\textbf{Question: How far can I raise the absorption of a resist before the sidewalls lean too much?}

I am modelling a tin-oxo EUV resist as a threshold material with an absorption coefficient $\alpha = 20\ \mu\mathrm{m}^{-1}$. Raising $\alpha$ captures more photons, which should lower the shot noise, but it also leaves less light for the bottom of the film. How does the sidewall angle depend on $\alpha$ and on the image log-slope (ILS)? If I demand a minimum angle, how much absorption can I use, and how much noise do I remove by going to that limit?

\bigskip
\textbf{Answer}

Where the log-slope is constant over the distance the edge moves, that distance is $\alpha T/\mathrm{ILS}$ between the top and bottom of a film of thickness $T$, so the acute angle $\theta$ between sidewall and substrate obeys $\tan\theta=\mathrm{ILS}/\alpha$. A minimum angle $\theta_{\min}$ therefore caps the absorption coefficient at $\mathrm{ILS}\,\cot\theta_{\min}$. The seven problems below derive these statements, join them to the shot noise and apply them to your resist. They rest on four premises.

\begin{enumerate}
\item \emph{Geometry.} The film is flat. The depth $z$ runs from $z=0$ at the top to $z=T$ at the substrate. The pattern consists of long lines, and $x$ is the coordinate across them. The nominal edge lies at $x=0$, and $x$ increases from the bright side to the dark side.

\item \emph{Light.} The light travels along $z$, and its intensity decays by the Beer--Lambert law with a coefficient $\alpha$ that is uniform and does not change during exposure. Nothing is reflected from the substrate, and the lateral shape of the image is the same at every depth. The dose entering the film, an energy per area, is $D(x)$.

\item \emph{Resist.} The material is switched wherever the absorbed energy per volume reaches a threshold $E_{\mathrm{th}}$. Energy acts at the point where it is absorbed. In negative tone the switched material stays, and in positive tone it dissolves. Development removes all soluble material that can be reached from the top and does not deform the rest.

\item \emph{Log-slope.} The image log-slope, written $s$ in the formulas, is
\begin{equation}
s(x)\equiv\mathrm{ILS}=-\frac{d\ln D}{dx}.
\label{eq:ils}
\end{equation}
It is positive at the edge considered and has the dimension of an inverse length.
\end{enumerate}

\bigskip
\textbf{Problem 1. Where is the energy deposited?}

Find the absorbed energy per volume $E(x,z)$, the density of absorbed photons of energy $h\nu$, and the fraction of the entering light that the film absorbs.

\textbf{Solution.} The dose that reaches depth $z$ is $D(x)e^{-\alpha z}$. The energy left in a slice of thickness $dz$ is the difference between what enters the slice and what leaves it. Per volume this is
\begin{equation}
E(x,z)=-\frac{\partial}{\partial z}\left[D(x)e^{-\alpha z}\right]=\alpha D(x)\,e^{-\alpha z}.
\label{eq:energy}
\end{equation}
The mean number of absorbed photons per volume is $n=E/h\nu$. Integration over the thickness gives
\begin{equation}
\int_0^T E(x,z)\,dz=D(x)\left(1-e^{-\alpha T}\right),
\label{eq:fraction}
\end{equation}
so the absorbed fraction is $1-e^{-\alpha T}$.

The coefficient $\alpha$ enters Eq.~\eqref{eq:energy} twice. As a prefactor it raises the deposited energy, and in the exponent it makes the deposit fall with depth. The first role will lower the noise, and the second will tilt the wall.

\bigskip
\textbf{Problem 2. The wall in an exponential image}

Let the image be $D(x)=D_e e^{-sx}$, with constant $s$, over the whole interval that the edge sweeps between top and bottom. Here $D_e$ is the dose at the nominal edge. Find the edge position $x_e(z)$, its shift across the film and the sidewall angle. Which way does the wall lean in each tone?

\textbf{Solution.} The wall is the contour $E=E_{\mathrm{th}}$. Inserting the image in Eq.~\eqref{eq:energy} and taking the logarithm gives
\begin{equation}
s\,x_e+\alpha z=\ln\frac{\alpha D_e}{E_{\mathrm{th}}},
\end{equation}
and hence
\begin{equation}
x_e(z)=\frac{1}{s}\ln\frac{\alpha D_e}{E_{\mathrm{th}}}-\frac{\alpha}{s}\,z .
\label{eq:wall}
\end{equation}
The wall is a straight line. With increasing depth it moves toward the bright side, where the stronger image makes up for the light lost above. The shift between top and bottom is
\begin{equation}
\Delta=x_e(0)-x_e(T)=\frac{\alpha T}{s}.
\label{eq:shift}
\end{equation}
The wall rises by $T$ over a horizontal run $\Delta$, so its acute angle with the substrate plane satisfies
\begin{equation}
\boxed{\;\tan\theta=\frac{T}{\Delta}=\frac{s}{\alpha}=\frac{\mathrm{ILS}}{\alpha}\;}
\label{eq:angle}
\end{equation}
A vertical wall, $\theta=90^\circ$, is the limit $\alpha/s\to0$.

The dose and the threshold appear in the first term of Eq.~\eqref{eq:wall} and not in the second. Multiplying the dose by a factor $f$ therefore translates the wall by $(\ln f)/s$ without turning it. The thickness cancels from Eq.~\eqref{eq:angle}, so a thinner film has a smaller shift but the same angle.

The switched material lies at $x<x_e(z)$. In negative tone this is the line that remains. It is wider at the top than at the foot, so it is undercut, and the angle measured inside the resist at the foot is $180^\circ-\theta$. In positive tone the line is the region $x>x_e(z)$. It is wider at the foot, and the inside angle is $\theta$. For a symmetric line of either tone, the top and bottom widths differ by $2\Delta$.

\bigskip
\textbf{Problem 3. The wall in a general image}

Let $D(x)$ be any smooth image with $s(x)>0$ over the interval swept by the edge. What becomes of Eqs.~\eqref{eq:shift} and \eqref{eq:angle}?

\textbf{Solution.} On the wall, $\ln D(x_e)-\alpha z$ is constant. Differentiating with respect to $z$ and using Eq.~\eqref{eq:ils} gives $-s(x_e)\,dx_e/dz-\alpha=0$, that is,
\begin{equation}
\frac{dx_e}{dz}=-\frac{\alpha}{s(x_e)},\qquad \tan\theta(z)=\frac{s\bigl(x_e(z)\bigr)}{\alpha}.
\label{eq:local}
\end{equation}
The angle formula thus holds at each depth, with the log-slope taken at the position that the wall has at that depth. Separating the variables and integrating from the foot to the top gives
\begin{equation}
\int_{x_e(T)}^{x_e(0)}s(x)\,dx=\alpha T,\qquad\text{or}\qquad \Delta=\frac{\alpha T}{\bar s},
\label{eq:mean}
\end{equation}
where $\bar s$ is the mean of $s$ over the swept interval. The shift therefore lies between the two values obtained from Eq.~\eqref{eq:shift} with the largest and the smallest log-slope in that interval. The phrase ``locally exponential'' means that $s$ is treated as constant over the distance $\Delta$.

\bigskip
\textbf{Problem 4. Equal lines and spaces}

Take the sinusoidal image
\begin{equation}
D(x)=D_e\left[1-m\sin kx\right],\qquad k=\frac{2\pi}{p},
\label{eq:sine}
\end{equation}
with pitch $p$ and modulation $0<m<1$. The bright centre is at $x=-p/4$ and the dark centre at $x=p/4$. Let the foot of the wall lie on the nominal edge, so that lines and spaces are equally wide at the substrate. Find the shift, compare it with Eq.~\eqref{eq:shift}, locate the flattest part of the wall, and find when neighbouring negative-tone lines touch.

\textbf{Solution.} The log-slope of this image is
\begin{equation}
s(x)=\frac{km\cos kx}{1-m\sin kx},\qquad s(0)=km.
\label{eq:sineslope}
\end{equation}
The foot lies at $x=0$ when $E(0,T)=E_{\mathrm{th}}$, which is the sizing condition
\begin{equation}
E_{\mathrm{th}}=\alpha D_e\,e^{-\alpha T}.
\label{eq:sizing}
\end{equation}
With it the contour equation becomes $1-m\sin kx_e=e^{-\alpha(T-z)}$. Setting $z=0$ gives the position of the top edge, which equals the shift:
\begin{equation}
\Delta_{\sin}=\frac{1}{k}\arcsin\frac{1-e^{-\alpha T}}{m}.
\label{eq:sineshift}
\end{equation}
Write $a=\alpha T$. Inserting $1-e^{-a}=a-a^2/2+a^3/6-\dots$ into $\arcsin u=u+u^3/6+\dots$ gives
\begin{equation}
\Delta_{\sin}=\frac{\alpha T}{km}\left[1-\frac{a}{2}+\frac{a^2}{6}\left(1+\frac{1}{m^2}\right)+O(a^3)\right].
\label{eq:series}
\end{equation}
The leading term is Eq.~\eqref{eq:shift} with the log-slope at the foot. The first correction is negative because the upper part of the wall lies further toward the dark side, where the log-slope at first increases.

To locate the flattest part, put $\psi=kx$ with $0<\psi<\pi/2$. By Eq.~\eqref{eq:sineslope}, $s(x)\ge s(0)$ is equivalent to
\begin{equation}
\cos\psi-1+m\sin\psi=\sin\psi\left(m-\tan\frac{\psi}{2}\right)\ge0 .
\end{equation}
Along the wall $\psi$ runs from $0$ to $k\Delta_{\sin}$. The smallest angle is therefore the one at the foot, $\tan\theta=km/\alpha$, provided that
\begin{equation}
\tan\frac{k\Delta_{\sin}}{2}\le m.
\label{eq:footcond}
\end{equation}
Under this condition a minimum angle imposed at the foot is met along the entire wall.

In negative tone the gap between two lines has the width $p/2-2\Delta_{\sin}$ at the top. It closes when $k\Delta_{\sin}=\pi/2$, where the argument of the arcsine reaches one. This happens at
\begin{equation}
\alpha_{\mathrm{close}}=-\frac{\ln(1-m)}{T}.
\label{eq:close}
\end{equation}
For larger $\alpha$ the whole top surface is switched, and the lines are bridged even without any noise. Equation~\eqref{eq:sineshift} applies for $\alpha\le\alpha_{\mathrm{close}}$.

\bigskip
\textbf{Problem 5. What does absorption do for the shot noise?}

Let the resist respond to the number of photons absorbed in a cell of fixed volume $V$. Absorption events are independent, so the count has a Poisson distribution. Take its mean $N$ to be $V$ times the density $n$ at the centre of the cell. Let a relative excess $\varepsilon$ of the count multiply the local profile $E$ by $1+\varepsilon$, and work to first order in $\varepsilon$, which requires $N\gg1$. Find the standard deviation $\sigma$ of the edge position at the foot, with the foot held on the nominal edge. From here on, $s$ denotes the log-slope at the foot.

\textbf{Solution.} By Problem 2, a factor $1+\varepsilon$ moves the edge by $\ln(1+\varepsilon)/s$, which is $\varepsilon/s$ to first order. A Poisson count has variance $N$, so $\varepsilon$ has variance $1/N$, and
\begin{equation}
\sigma=\frac{1}{s\sqrt N}.
\label{eq:sigma}
\end{equation}
On the wall $E=E_{\mathrm{th}}$. Together with the sizing condition \eqref{eq:sizing}, which holds for any image with $D(0)=D_e$, this gives
\begin{equation}
N=\frac{E_{\mathrm{th}}V}{h\nu}=\frac{\alpha D_eV}{h\nu}\,e^{-\alpha T}.
\label{eq:count}
\end{equation}
Inserting the count in Eq.~\eqref{eq:sigma} yields
\begin{equation}
\sigma^2D_e=\frac{h\nu}{s^2V}\,\frac{e^{\alpha T}}{\alpha}.
\label{eq:noise}
\end{equation}

This result can be used in two ways. At a fixed threshold, the first form of Eq.~\eqref{eq:count} shows that $N$ and $\sigma$ do not depend on $\alpha$, and a change of absorption changes the dose needed. At a fixed dose, the threshold has to be adjusted with $\alpha$ according to Eq.~\eqref{eq:sizing}, and a change of absorption changes the noise. In both cases the figure of merit is the product $\sigma^2D_e$.

\bigskip
\textbf{Problem 6. The best absorption under an angle requirement}

At fixed $s$, $T$ and $V$, minimise $\sigma^2D_e$ with respect to $\alpha$, subject to $\theta\ge\theta_{\min}$ at the foot. Suppose that the gap stays open over the range of $\alpha$ considered. Express the result as a bound that links log-slope, noise and dose.

\textbf{Solution.} The logarithmic derivative of Eq.~\eqref{eq:noise} is
\begin{equation}
\frac{d\ln(\sigma^2D_e)}{d\alpha}=T-\frac{1}{\alpha}.
\end{equation}
It is negative for $\alpha<1/T$ and positive for $\alpha>1/T$. Without an angle requirement the minimum is thus at $\alpha=1/T$, where Eq.~\eqref{eq:angle} gives $\tan\theta=sT$. Beyond that point the light lost on the way to the foot outweighs the gain in the prefactor.

By Eq.~\eqref{eq:angle}, the requirement $\theta\ge\theta_{\min}$ is the same as
\begin{equation}
\alpha\le\alpha_{\max}=s\cot\theta_{\min}.
\label{eq:cap}
\end{equation}
Since $\sigma^2D_e$ falls steadily up to $\alpha=1/T$, the best allowed value is
\begin{equation}
\alpha_*=\min\left(\frac1T,\;s\cot\theta_{\min}\right).
\label{eq:best}
\end{equation}
The taper sets the limit when $sT<\tan\theta_{\min}$. Otherwise the noise optimum already meets the angle requirement.

To display the trade, eliminate $\alpha=s\cot\theta$ from Eq.~\eqref{eq:noise}:
\begin{equation}
\sigma^2D_eV s^3=h\nu\,\tan\theta\;e^{sT\cot\theta}.
\label{eq:trade}
\end{equation}
When the taper sets the limit, the smallest allowed value of the left side follows on putting $\theta=\theta_{\min}$. Moreover, the exponential exceeds one for any thickness, so every film of this model that meets the angle requirement obeys
\begin{equation}
\sigma^2D_eV s^3>h\nu\,\tan\theta_{\min}.
\label{eq:floor}
\end{equation}
Neither $\alpha$ nor $T$ appears in this bound. The log-slope enters with the third power: two powers come from the conversion of count fluctuations into edge displacements, and the third from the larger absorption that a steeper image permits.

\bigskip
\textbf{Problem 7. The tin-oxo EUV resist}

Take $\alpha=20\ \mu\mathrm{m}^{-1}$ and a wavelength of 13.5 nm. Represent the resist by a negative-tone model film with these assumed parameters: thickness $T=25$ nm, a sinusoidal image of pitch $p=32$ nm and modulation $m=0.7$, edge dose $D_e=60\ \mathrm{mJ/cm^2}$, and a cubic counting cell of side 5 nm. The numbers that follow are those of this model. Find the taper and the noise. How much can be gained by raising $\alpha$ under an assumed requirement $\theta_{\min}=80^\circ$? What changes under a stricter assumed requirement of $85^\circ$?

\textbf{Solution.} \emph{Taper.} The log-slope at the foot is $s=2\pi m/p=0.137\ \mathrm{nm}^{-1}$. The optical thickness is $\alpha T=0.50$, and by Eq.~\eqref{eq:fraction} the film absorbs 39.3\,\% of the entering light. Equation~\eqref{eq:angle} gives
\begin{equation}
\tan\theta=6.87,\qquad \theta=81.7^\circ .
\end{equation}
The wall is undercut and leans $8.3^\circ$ from the vertical.

For a locally exponential image the edge shifts by $\Delta=3.64$ nm, so the line is 7.28 nm wider at the top than at the foot, where its width is 16 nm. Equation~\eqref{eq:sineshift} for the full sinusoid gives the smaller shift $\Delta_{\sin}=3.04$ nm, as the first correction in Eq.~\eqref{eq:series} indicates. Condition~\eqref{eq:footcond} is met, since $\tan(k\Delta_{\sin}/2)=0.308$ is less than $m$. The angle found above is therefore the smallest along the wall.

\emph{Noise.} The photon energy is $h\nu=91.8$ eV. The sizing condition \eqref{eq:sizing} calls for a threshold of $45.4\ \mathrm{eV/nm^3}$, which corresponds to a mean count of $N=61.8$ photons per cell. The relative fluctuation is $1/\sqrt N=0.127$, and Eq.~\eqref{eq:sigma} gives $\sigma=0.925$ nm.

\emph{Limit on absorption.} Here $sT=3.44$ is less than $\tan\theta_{\min}=5.67$, so the taper sets the limit. Equation~\eqref{eq:cap} gives
\begin{equation}
\alpha_*=\alpha_{\max}=24.2\ \mu\mathrm{m}^{-1}.
\end{equation}
This lies below the noise optimum $1/T=40\ \mu\mathrm{m}^{-1}$, which in turn lies below the value $\alpha_{\mathrm{close}}=48.2\ \mu\mathrm{m}^{-1}$ at which the gap closes.

The table compares five model films at the same dose, each with its threshold set by Eq.~\eqref{eq:sizing}. The first two rows are weaker absorbers chosen for comparison, the third has your value of $\alpha$, the fourth is the taper limit, and the fifth is the noise optimum. Condition~\eqref{eq:footcond} holds in every row.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\alpha$ ($\mu\mathrm{m}^{-1}$) & $\theta$ (degrees) & $\Delta$ (nm) & $\Delta_{\sin}$ (nm) & $N$ & $\sigma$ (nm) \\
\hline
5 & 87.9 & 0.91 & 0.86 & 22.5 & 1.534 \\
10 & 85.8 & 1.82 & 1.64 & 39.7 & 1.155 \\
20 & 81.7 & 3.64 & 3.04 & 61.8 & 0.925 \\
24.2 & 80.0 & 4.41 & 3.60 & 67.4 & 0.886 \\
40 & 73.8 & 7.28 & 5.74 & 75.0 & 0.840 \\
\hline
\end{tabular}
\end{center}

Going from the first row to the third lowers $\sigma$ by 40\,\%. Going on to the taper limit lowers it by a further 4.2\,\%, or, at unchanged noise, saves 8.3\,\% of the dose. The noise optimum would lower $\sigma$ by 9.2\,\% relative to the third row, but its angle of $73.8^\circ$ violates the requirement. By Eq.~\eqref{eq:floor}, no choice of thickness and absorption that meets the requirement brings $\sigma$ below 0.655 nm at this dose, log-slope and cell size.

The plot below shows $\sigma$ from Eq.~\eqref{eq:noise} against $\alpha$ at fixed $D_e=60\ \mathrm{mJ/cm^2}$, $T=25$ nm, $s=0.137\ \mathrm{nm}^{-1}$ and cell size, with the five films of the table as points. The noise falls steeply at weak absorption and flattens toward its minimum at $1/T$, so most of the possible gain is already made at your value of $20\ \mu\mathrm{m}^{-1}$. Two further vertical lines mark the cap of Eq.~\eqref{eq:cap} for $\theta_{\min}=80^\circ$ and for the stricter $85^\circ$; to the right of each, the wall leans more than that requirement allows.

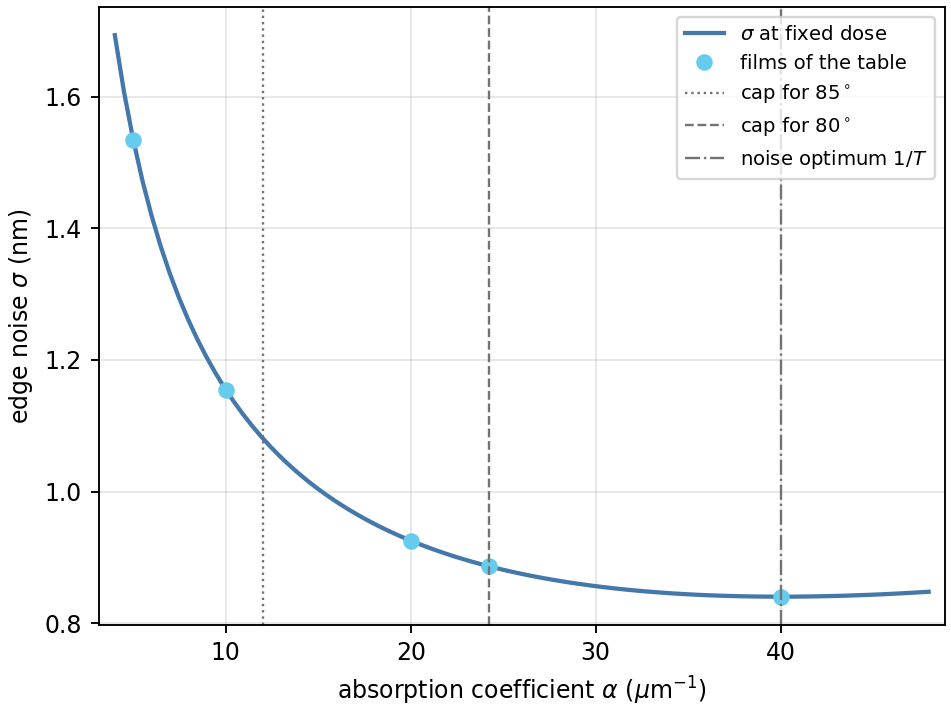

\emph{Stricter requirement.} For $\theta_{\min}=85^\circ$ the cap falls to $12.0\ \mu\mathrm{m}^{-1}$, which is below your value. Keeping $\alpha=20\ \mu\mathrm{m}^{-1}$ would need a log-slope of at least $\alpha\tan\theta_{\min}=0.229\ \mathrm{nm}^{-1}$. The image of Eq.~\eqref{eq:sine} cannot supply it at this pitch with equal lines and spaces, because $s=km$ is less than $k=0.196\ \mathrm{nm}^{-1}$. Even as $m\to1$ the angle at the foot approaches no more than $84.2^\circ$.

The model film with $\alpha=20\ \mu\mathrm{m}^{-1}$ thus has, at the foot, a sidewall angle of $81.7^\circ$. A requirement of $80^\circ$ leaves room to raise its absorption by 21\,\%, for a noise reduction of 4.2\,\%, while a requirement of $85^\circ$ forces the absorption down by 40\,\%.